**Student:** Germanium tracer in silicon, between 900 and 1300 °C, moving by two mechanisms at once. With two activation enthalpies, surely the Arrhenius plot can bend either way?

**Lecturer:** Let's fix a model and see. The germanium is dilute, and its vacancy and self-interstitial contributions add. With $\beta=1/kT$,

$$D=D_1+D_2,\qquad D_i=D_x\,e^{-Q_i(\beta-\beta_x)}.$$

The constants $D_x>0$, $\beta_x$, $Q_1$ and $Q_2$ do not depend on temperature. I assume $Q_1=$ 4.5 eV for vacancies, $Q_2=$ 5.5 eV for interstitials, and equal contributions at 1100 °C, which sets $\beta_x$. The numbers that follow belong to this model.

Define $w=D_1/D$, $\Delta=Q_2-Q_1>0$ and the apparent enthalpy $Q=-d\ln D/d\beta$. Then

$$Q=wQ_1+(1-w)Q_2,\qquad \frac{dw}{d\beta}=w(1-w)\Delta,$$

$$\kappa\equiv\frac{d^2\ln D}{d\beta^2}=-\frac{dQ}{d\beta}=w(1-w)\Delta^2>0.$$

Against $1/T$ the second derivative is $\kappa/k^2$, also positive. The plot is convex.

**Student:** Give me a starting point, then. I'll change things.

**Lecturer:** Take 1000 °C. The ratio $r=D_1/D_2=e^{\Delta(\beta-\beta_x)}$ is 1.94, so $w=r/(1+r)=$ 0.660, $Q=$ 4.84 eV and $\kappa=$ 0.224 eV².

### Change 1: heat to 1200 °C

**Student:** Heating favours the larger enthalpy, so $Q$ rises. But a steeper slope when hot sounds like a curve bending down.

**Lecturer:** Your sign for $Q$ is right. For the bend, read the plot from left to right: $1/T$ grows, $Q$ falls, and the slope $-Q/k$ becomes less negative. A rising slope means convex.

For the size, multiply the starting curvature by the drop in $\beta$: $\delta Q\approx\kappa\,(\beta_{\text{start}}-\beta_{\text{end}})=$ 0.278 eV.

**Student:** And without the linear step?

**Lecturer:** The share $w$ falls to 0.360, and the difference of the two $Q$ values is 0.300 eV. The estimate is low because $w$ stays closer to $1/2$ along the way than at the start, which makes $\kappa$ larger than its starting value.

### Change 2: inject self-interstitials at 1000 °C

**Student:** Now I hold interstitials at $s$ times their equilibrium concentration, with vacancies at equilibrium. More interstitial transport, more bend?

**Lecturer:** Let $D_2$ be proportional to the interstitial concentration, and let $s$ be the same at every temperature. Then $D_2\to sD_2$, the enthalpies stay put, and

$$w=\frac{r}{r+s},\qquad \frac{d\kappa}{d\ln s}=(2w-1)\,\kappa.$$

Raising $s$ lowers $w$, so $Q$ rises. The curvature first grows, because we start with $w>1/2$. It peaks at $s=r$, where the mechanisms contribute equally, and then shrinks. It regains its starting value at $s=r^2=$ 3.77, since exchanging the two shares leaves $w(1-w)$ unchanged.

**Student:** So $s=$ 2 should bend the plot more, and $s=$ 8 less?

**Lecturer:** Yes, and the calculation agrees:

| $s$ | $w$ | rise of $Q$ (eV) | $\kappa$ (eV²) |
|---|---|---|---|
| 1 | 0.660 | 0 | 0.224 |
| 2 | 0.493 | 0.167 | 0.250 |
| 8 | 0.195 | 0.465 | 0.157 |

### Change 3: raise $Q_2$ by 0.5 eV

**Student:** Back to $s=1$. I keep $Q_1$, $D_x$ and $\beta_x$, and widen the gap. Curvature goes as $\Delta^2$, so it grows by a factor of 2.25 at every temperature.

**Lecturer:** At the crossing, yes, because $w$ stays at $1/2$ there. Elsewhere a wider gap makes the shares more unequal. With $u=\beta-\beta_x$,

$$\kappa=\frac{\Delta^2}{4\cosh^2(\Delta u/2)},\qquad \frac{d\ln\kappa}{d\ln\Delta}=2-\Delta u\tanh\frac{\Delta u}{2}.$$

The subtracted term is positive away from the crossing, so the gain is smaller than your factor.

**Student:** Could it become a loss?

**Lecturer:** That requires the subtracted term to exceed 2. The term grows with $\Delta$ and $|u|$, and $|u|$ is largest at 900 °C in our window. Even with the widened gap it reaches 1.71 there. So $\kappa$ increases throughout the window. The calculated factors are 1.98 at 1000 °C and 1.35 at 900 °C.

### Change 4: double $D_x$

**Student:** Last try. Both mechanisms twice as fast: twice the curvature?

**Lecturer:** Look at $w$ first. Both contributions double, so their shares stay the same, and so do $Q$ and $\kappa$. The calculation gives $\ln D\to\ln D+\ln 2$: the whole plot moves up by a constant, whose derivatives vanish.

**Student:** So I can move the bend, strengthen it or weaken it, but I can't reverse it.

**Lecturer:** Within these premises, no. Both shares are positive, and the enthalpy difference enters squared.

The curvature stays positive in every case: injecting interstitials shifts its curve towards lower temperature, and widening the gap raises it throughout the window. Plotted is $\kappa$ against temperature for the starting model, for $s=$ 2 and $s=$ 8, and for $Q_2$ raised by 0.5 eV at $s=1$. All four curves share $Q_1=$ 4.5 eV and the same $\beta_x$, and the first three have $Q_2=$ 5.5 eV.

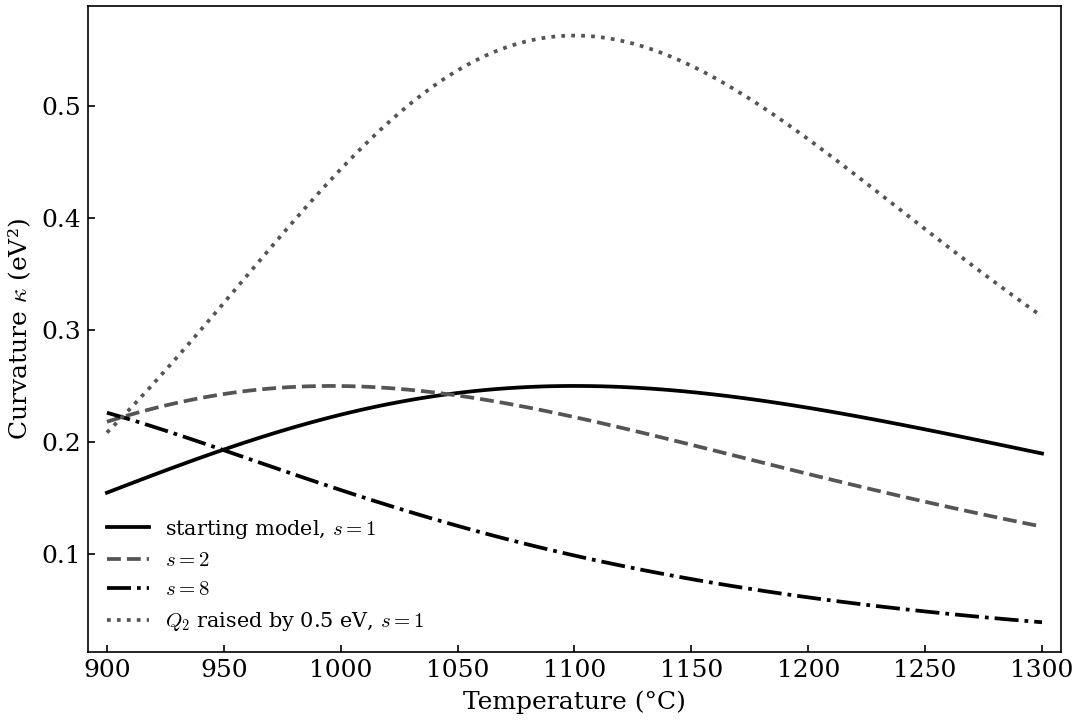

